# Warm it or wait?

In a cold glass, some atoms tunnel between two nearby wells. The map shows the standard tunnelling model with rough parameters for arsenic selenide: $\Delta$ is the energy difference between the wells, $\Delta_0$ the tunnelling energy, $E=\sqrt{\Delta^2+\Delta_0^2}$ the level splitting and $\tau$ the relaxation time. Shaded systems supply most of the tunnelling heat capacity in a 1 s measurement.

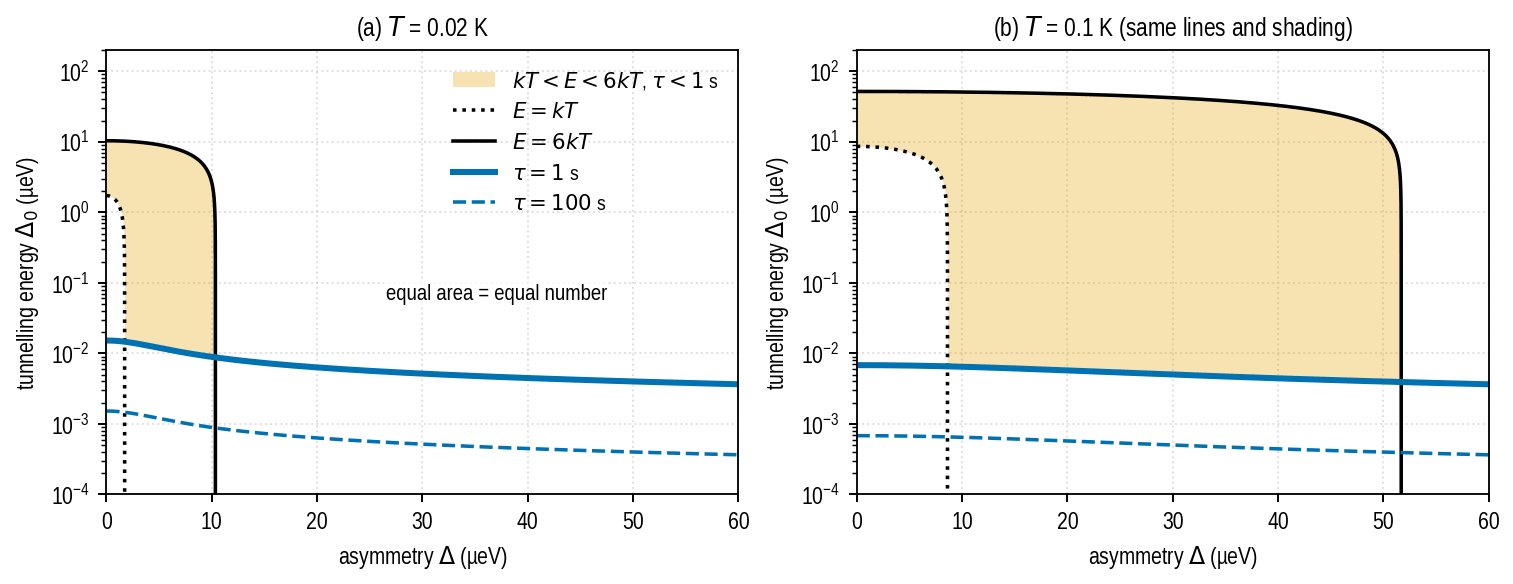

**Exercise.** Start at 0.02 K and 1 s. By what factor does the number of contributing systems grow if you (i) measure for 100 s, (ii) warm to 0.1 K instead? (iii) Does doubling the measuring time matter?

## Solution

Equal areas hold equal numbers, so count width in µeV and height in decades.

(i) Halfway across the patch in (a), the height is about 3 decades. Moving its floor from the solid to the dashed blue line adds one more, at unchanged width: a factor of $4/3\approx1.3$.

(ii) Both black boundaries scale with $T$, so the width grows fivefold. Halfway across (b), the height is about 4 decades. The factor is $5\times4/3\approx6.7$.

(iii) Hardly. A hundredfold time lowers the floor tenfold, so $\Delta_0\propto t^{-1/2}$. Doubling $t$ adds $\tfrac12\log_{10}2\approx0.15$ decade to 3, about 5%.

Temperature dominates through the width; its smaller effect on the height is worth a hundredfold wait.